# Do UHF-based CCSD amplitudes grow or shrink when a two-electron bond is weakened?

I am applying coupled cluster with singles and doubles (CCSD), on an unrestricted Hartree–Fock (UHF) reference, to the Hubbard dimer

$$H=-h\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1,2}n_{i\alpha}n_{i\beta},$$

with one $\alpha$ and one $\beta$ electron, hopping $h>0$ and $U>2h$. My assumed model values are $h$ = 1 eV and $U$ = 3 eV. Does more spin contamination in the reference mean larger singles and larger doubles? What are the sign and size of the effect if I

1. raise $U$ by 10%, either from this value or from a larger assumed value of 8 eV;
2. stretch the bond, modelled by halving $h$ at fixed $U$, and then let $h\to0$;
3. add an intersite repulsion $Vn_1n_2$, with an assumed $V$ = 0.5 eV;
4. keep $H$ and switch to restricted (RHF) orbitals?

## Answer

The doubles amplitude grows in magnitude together with the spin contamination. The singles grow up to $U/h$ = 3.81 and shrink beyond it. Both statements follow from closed forms for the amplitudes.

### Reference and ground state

Write $|pq\rangle=c^\dagger_{p\alpha}c^\dagger_{q\beta}|0\rangle$, and form $g=(\phi_1+\phi_2)/\sqrt2$ and $u=(\phi_1-\phi_2)/\sqrt2$ from the orthonormal site orbitals. With $c=\cos\theta$, $s=\sin\theta$ and $0\le\theta\le\pi/4$, take the occupied orbitals $a,b$ and the virtual orbitals $\bar a,\bar b$ as

$$\alpha:\quad a=cg+su,\quad \bar a=-sg+cu,$$

$$\beta:\quad b=cg-su,\quad \bar b=sg+cu.$$

These phases fix the signs of all amplitudes below. The determinant $|ab\rangle$ has

$$E_{\rm ref}=-2h\cos2\theta+\tfrac12U\cos^22\theta,\qquad \langle S^2\rangle=1-\langle a|b\rangle^2=\sin^22\theta,$$

with $S^2$ in units of $\hbar^2$. For $U>2h$ the minimum lies at $\cos2\theta=x$, where $x=2h/U$. There $E_{\rm ref}=-Ux^2/2$ and $\langle S^2\rangle=1-x^2$, so the contamination rises with $r=U/h=2/x$.

In the basis $|gg\rangle,|uu\rangle$ the Hamiltonian is

$$\begin{pmatrix}U/2-2h&U/2\\U/2&U/2+2h\end{pmatrix}.$$

Its lower eigenvalue $E$ is negative, while the remaining triplet and odd singlet lie at $0$ and $U$. The ground state is therefore $|gg\rangle+\tau|uu\rangle$. Setting $E=-Ux^2w$ turns the secular equation into $x^2w^2+w=1$, and the difference of the two rows gives $(1+\tau)/(1-\tau)=xw$. Hence

$$w=\frac{2}{1+\sqrt{1+4x^2}},\qquad \tau=-\frac{1-xw}{1+xw}.$$

As $r$ goes from 2 to infinity, $w$ rises monotonically from $(\sqrt5-1)/2$ to 1, and $-1<\tau<0$.

### The amplitudes

Let $X_\alpha$ excite $a\to\bar a$, let $X_\beta$ excite $b\to\bar b$, and put $T=t_1^\alpha X_\alpha+t_1^\beta X_\beta+t_2X_\alpha X_\beta$. The two operators commute and each squares to zero, so

$$e^T|ab\rangle=|ab\rangle+t_1^\alpha|\bar ab\rangle+t_1^\beta|a\bar b\rangle+(t_2+t_1^\alpha t_1^\beta)|\bar a\bar b\rangle.$$

Any state of this four-dimensional space that overlaps $|ab\rangle$ can be scaled to this form. An eigenstate then satisfies $e^{-T}He^T|ab\rangle=E|ab\rangle$, which is the set of CCSD equations. We can thus read the amplitudes off the ground state, rewritten in the UHF orbitals:

$$|gg\rangle+\tau|uu\rangle=D|ab\rangle+sc(1+\tau)\left(|a\bar b\rangle-|\bar ab\rangle\right)+(\tau c^2-s^2)|\bar a\bar b\rangle,$$

where $D=c^2-\tau s^2$. Divide by $D$ and use $D(\tau c^2-s^2)+s^2c^2(1+\tau)^2=\tau$:

$$\boxed{t_1\equiv t_1^\beta=-t_1^\alpha=\frac{sc\,(1+\tau)}{D},\qquad t_2=\frac{\tau}{D^2}.}\tag{1}$$

This holds for any $\theta$ in the stated range. At the UHF angle, $2sc=\sqrt{1-x^2}$ and $1/D=w(1+xw)$, so

$$t_1=x\sqrt{1-x^2}\,w^2,\qquad t_1^2=2w-1-w^3,\qquad t_2=-w^3.\tag{2}$$

The correlation energy is

$$E_c=E-E_{\rm ref}=-\frac U2\left(\frac3w-\frac1{w^2}-2\right).\tag{3}$$

### 1. Raising $U$

**Reasoning.** A larger $U$ raises $w$, so $t_2$ becomes more negative from either starting point. The singles in (1) contain two competing factors. The factor $sc$ measures the symmetry breaking and vanishes at $r=2$. The factor $1+\tau$ is proportional to the coefficient of the doubly occupied sites and vanishes as $r\to\infty$.

By (2), $d(t_1^2)/dw=2-3w^2$, so there is a single maximum, at $w^2=2/3$. With $r=2w/\sqrt{1-w}$ this is $r$ = 3.81, where $t_1$ = 0.298. Your two starting points lie on opposite sides of it, so the singles should rise in the first case and fall in the second.

Do the amplitudes follow the spin contamination as the bond is weakened? The plot shows $t_1$ and $|t_2|$ from (2) together with $\langle S^2\rangle$ of the UHF reference, all of which depend only on $r=U/h$, with your starting points marked at $r$ = 3 and 8. The doubles rise with $\langle S^2\rangle$ toward 1 throughout, whereas the singles turn over at $r$ = 3.81 and then fall toward zero.

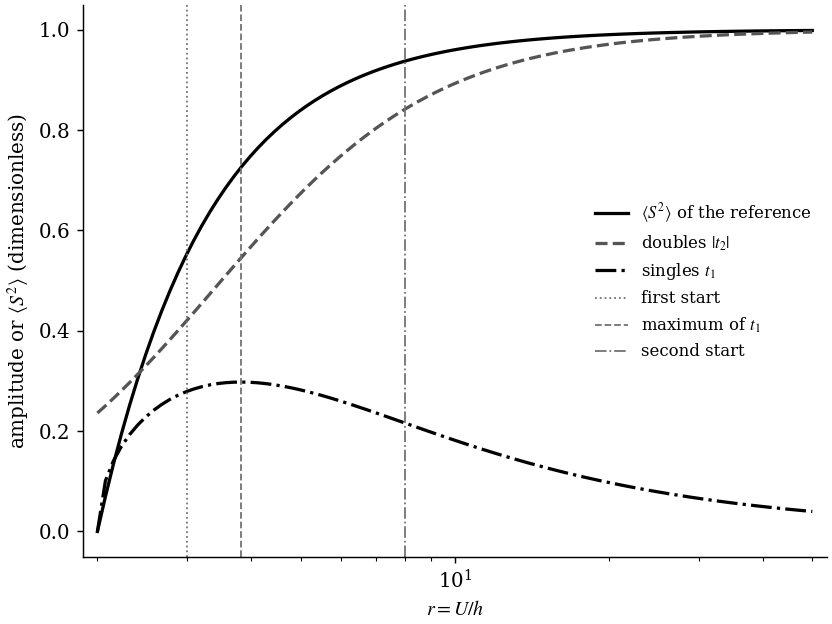

**Calculation.** The secular equation gives $dw/d\ln r=2w(1-w)/(2-w)$. The logarithmic slopes are then

$$\chi_1=\frac{d\ln t_1}{d\ln r}=\frac{w(2-3w^2)}{(2-w)(w^2+w-1)},\qquad \chi_2=\frac{d\ln|t_2|}{d\ln r}=\frac{6(1-w)}{2-w}.$$

To first order, the relative change of an amplitude is $\chi\,\Delta r/r$.

- From $U$ = 3 eV, $\chi_1$ = 0.600 and $\chi_2$ = 1.20. The first-order changes are 6.0% in $t_1$ and 12.0% in $|t_2|$. Equation (2) gives 4.3% and 11.5%.
- From $U$ = 8 eV, $\chi_1$ = −0.722 and $\chi_2$ = 0.317. The first-order changes are -7.2% and 3.2%. Equation (2) gives -6.9% and 2.8%.

In the second case the contamination increases while the singles decrease.

### 2. Stretching the bond

**Reasoning.** Halving $h$ doubles $r$, so $|t_2|$ grows. The step carries $t_1$ over its maximum, and the initial slope cannot decide the sign. By (2), $t_1$ returns to its starting value, taken at $w_0$, when $w^2+ww_0+w_0^2=2$. For your starting point this happens at $r$ = 5.11. The new ratio, $r$ = 6, lies beyond that, so $t_1$ ends lower.

The bracket in (3) has derivative $(2-3w)/w^3$, which is negative for $w>2/3$. You start at $w_0$ = 0.750, so $|E_c|$ should shrink although $|t_2|$ grows.

**Calculation.** The singles fall by 7.2%, $|t_2|$ rises by 77.6%, and $E_c$ goes from −0.333 eV to −0.136 eV.

For $h\to0$, expanding $w=1-x^2+\dots$ gives

$$t_1\simeq\frac{2h}{U}\to0,\qquad t_2\simeq-1+\frac{12h^2}{U^2}\to-1,\qquad E_c\simeq-\frac{2h^2}{U}\to0.$$

In this limit $a=\phi_1$, $b=\phi_2$, $\bar a=-\phi_2$ and $\bar b=\phi_1$. A single excitation puts both electrons on one site, whereas the double excitation exchanges the spins of the two sites. The reference has $\langle S^2\rangle=1$ and is an equal mixture of singlet and triplet. With $t_2=-1$,

$$e^T|ab\rangle=|ab\rangle-|\bar a\bar b\rangle=\left(c^\dagger_{1\alpha}c^\dagger_{2\beta}-c^\dagger_{1\beta}c^\dagger_{2\alpha}\right)|0\rangle.$$

The double spin flip restores the singlet. It gains no energy in the limit, because singlet and triplet have become degenerate.

### 3. Adding intersite repulsion

**Reasoning.** Here $n_i=n_{i\alpha}+n_{i\beta}$. For two electrons, $n_1n_2$ is 1 if they occupy different sites and 0 otherwise, so $n_1n_2=1-\sum_in_{i\alpha}n_{i\beta}$. The new term replaces $U$ by $U-V$ and adds a constant $V$, which cancels in $E_c$. Equations (2) and (3) apply with this replacement as long as $U-V>2h$.

The ratio $r$ drops from a value already below the maximum of $t_1$, so both amplitudes should shrink. With $\Delta r/r=-V/U$, the first-order changes are -10.0% in $t_1$ and -20.0% in $|t_2|$.

**Calculation.** Equation (2) gives -17.6% and -21.2%. If $V$ is raised further to $U-2h$ = 1.0 eV, the factor $\sqrt{1-x^2}$ takes $t_1$ to zero, while $t_2$ reaches $2-\sqrt5$.

### 4. Switching to restricted orbitals

**Reasoning.** The ground state, and hence $\tau$ and $E$, stay the same, but now $\theta=0$. Equation (1) gives $t_1=0$ and $t_2=\tau$. At the UHF angle $D=1-(1+\tau)s^2$ lies between 0 and 1, so the switch reduces $|t_2|$ by the factor $D^2$. The reference energy rises by $U(1-x)^2/2$, and $|E_c|$ must grow by the same amount.

**Calculation.** At your starting point $D^2$ = 0.790, so $|t_2|$ falls by 21.0%, and $|E_c|$ grows by 0.167 eV.

### All changes together

Each change starts from your first parameter set unless the row says otherwise.

| Case | $r$ | $\langle S^2\rangle$ of reference | $t_1$ | $t_2$ | $E_c$ (eV) |
|---|---|---|---|---|---|
| Starting point | 3.0 | 0.556 | 0.280 | -0.422 | -0.333 |
| $U$ raised by 10% | 3.3 | 0.633 | 0.292 | -0.471 | -0.337 |
| $U$ = 8 eV | 8.0 | 0.938 | 0.216 | -0.842 | -0.222 |
| That $U$ raised by 10% | 8.8 | 0.948 | 0.201 | -0.866 | -0.206 |
| $h$ halved | 6.0 | 0.889 | 0.259 | -0.749 | -0.136 |
| $h\to0$ | $\infty$ | 1 | 0 | −1 | 0 |
| $V$ added, $r=(U-V)/h$ | 2.5 | 0.360 | 0.230 | -0.333 | -0.308 |
| RHF reference | 3.0 | 0 | 0 | -0.333 | -0.500 |